Inferring the equilibrium cuprous level at a copper anode

A copper pillar bath in contact with copper metal holds cuprous ions through the reaction Cu + Cu²⁺ ⇌ 2 Cu⁺. Readings of free Cu⁺ at several temperatures, together with the free Cu²⁺ concentration, determine the equilibrium constant at the bath temperature, the reaction enthalpy and the difference of the two one-electron standard potentials.

The model

Let x = [Cu⁺]/c° and y = [Cu²⁺]/c°, where c° = 1 mol/L and both concentrations are those of the free ions at equilibrium. The activity coefficients are set to one, and copper metal has unit activity. With E₁ = E°(Cu⁺/Cu) and E₂ = E°(Cu²⁺/Cu⁺), both written for reduction, the Nernst equations are

E = E₁ + (RT/F) ln x for Cu⁺ + e⁻ ⇌ Cu,
E = E₂ + (RT/F) ln(y/x) for Cu²⁺ + e⁻ ⇌ Cu⁺.

At equilibrium both couples have the same potential E. Subtraction gives

F(E₁ − E₂)/(RT) = ln(y/x²) = ln K,

so that

K = y/x² and x = √(y/K).

Here K belongs to the direction 2 Cu⁺ → Cu + Cu²⁺. The standard enthalpy ΔH° of that direction is taken as constant over the temperatures of the data. The van 't Hoff equation d ln K/dT = ΔH°/(RT²), integrated from the bath temperature T₀ to T, then gives

ln K(T) = a + g z, with z = T₀/T − 1, a = ln K(T₀), g = −ΔH°/(RT₀).

The two unknowns are a and g.

The data

The following readings are made for this exercise and rounded as data are. Portions of one bath, free of oxidants, are equilibrated with copper metal. In each portion the free Cu²⁺ concentration at equilibrium is 0.9 mol/L. The free Cu⁺ concentrations are:

25 °C: 0.75 mmol/L
30 °C: 0.95 mmol/L
35 °C: 1.25 mmol/L
40 °C: 1.57 mmol/L
45 °C: 2.02 mmol/L

The errors of ln xᵢ are independent, with mean zero and standard deviation u = 0.02, rounding included. The error of ln y is common to all portions, because they share one Cu²⁺ determination; it has mean zero and standard deviation v = 0.01, and is independent of the errors of ln xᵢ. The temperatures are taken as free of error.

Problem. Find K and E₁ − E₂ at 35 °C, find ΔH°, and give their standard errors. Then find the cuprous level that the fit assigns to this bath at 35 °C, with its standard error.

Solution: the parameters

Each reading gives one value Yᵢ = ln y − 2 ln xᵢ, which the model equates to a + g zᵢ. The common error of ln y shifts all Yᵢ equally. The remaining errors have the same variance, 4u², so the points receive equal weight. Minimising Σ(Yᵢ − a − g zᵢ)² with respect to a and g requires

Σ(Yᵢ − a − g zᵢ) = 0 and Σ zᵢ(Yᵢ − a − g zᵢ) = 0.

The first condition gives a = Ȳ − g z̄, where bars denote means over the n = 5 readings. Inserted into the second, it gives

g = Σ(zᵢ − z̄)Yᵢ / S, with S = Σ(zᵢ − z̄)².

With T₀ = (35 + 273.15) K = 308.15 K, the readings yield a = 13.28 and g = 30.6. Hence, at 35 °C,

K = eᵃ = 5.85 × 10⁵,
E₁ − E₂ = RT₀a/F = 352.6 mV,

and

ΔH° = −RT₀g = −78.4 kJ/mol.

The negative sign means that K falls as temperature rises. At fixed y, the equilibrium cuprous concentration therefore rises.

Solution: the errors

Since Σ(zᵢ − z̄) = 0, a common shift of the Yᵢ leaves g unchanged. Write εᵢ for the error of ln xᵢ. The error of g is then

δg = −2 Σ(zᵢ − z̄)εᵢ / S,

and the independence of the εᵢ gives the standard error

u(g) = 2u/√S = 0.78.

Multiplication by RT₀ gives a standard error of 2.0 kJ/mol for ΔH°.

For a, substitute g into a = Ȳ − g z̄. The result is a weighted sum of the data:

a = Σ wᵢYᵢ, with wᵢ = 1/n − z̄(zᵢ − z̄)/S.

The weights satisfy Σwᵢ = 1. In the sum of their squares the cross term vanishes, again because Σ(zᵢ − z̄) = 0, which leaves

W = Σwᵢ² = 1/n + z̄²/S.

With η for the error of ln y, the error of a is δa = η − 2 Σwᵢεᵢ. Therefore

u(a) = √(v² + 4u²W) = 0.020.

One standard error in ln K corresponds to the interval from 5.73 × 10⁵ to 5.97 × 10⁵ for K. The standard error of E₁ − E₂ is RT₀u(a)/F = 0.54 mV.

The residuals rᵢ = Yᵢ − a − g zᵢ test the straight line against the stated errors. The common error η is absorbed by a and does not enter them. For a correct model, Σrᵢ²/(4u²) has the expected value n − 2 = 3. The data give 1.2, which is below 3, so the scatter gives no reason to enlarge u.

The values Yᵢ from the five readings are compared with the fitted line a + g z in the figure, all for a free Cu²⁺ concentration of 0.9 mol/L. The points follow the line closely over the whole range of temperatures. At z = 0, the bath temperature of 35 °C, the height of the line is a = ln K(T₀), and its slope g gives the enthalpy.

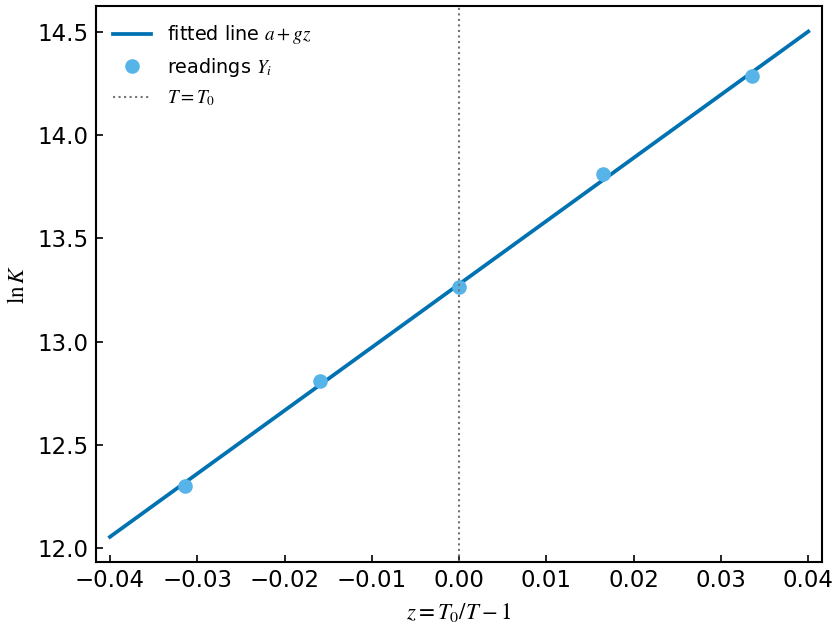

The cuprous level of the bath

At T₀ the fitted level is x₀ = √(y/K), or ln x₀ = (ln y − a)/2. Since Σwᵢ = 1, the expression for a can be written as a = ln y − 2 Σwᵢ ln xᵢ. Substitution gives

ln x₀ = Σ wᵢ ln xᵢ.

The Cu²⁺ concentration has cancelled, and its error cancels with it. The standard error of ln x₀ is u√W = 0.0089. The fitted free cuprous concentration at 35 °C is

[Cu⁺] = 1.24 mmol/L, with a standard error of 0.011 mmol/L to first order.

The reading at 35 °C taken alone has the standard error u in ln x. The fit multiplies this by √W = 0.45, because all five readings contribute.

The cancellation is lost when K is carried to another bath. Consider a second bath at the same temperature, with a free Cu²⁺ concentration of 0.6 mol/L that is specified without error. The model gives ln x₂ = (ln y₂ − a)/2, whose standard error is u(a)/2 = 0.010. The predicted level is 1.01 mmol/L. Its relative error exceeds that of x₀ because the error of the first Cu²⁺ determination remains in K.

A calibration error of the cuprous assay acts differently. If every reading is too large by the same factor eˢ, each Yᵢ falls by 2s. Then a falls by 2s, g is unchanged, and x₀ is too large by the factor eˢ. The enthalpy thus depends on the ratios of the cuprous readings, whereas K depends on their absolute scale, with a doubled logarithmic error.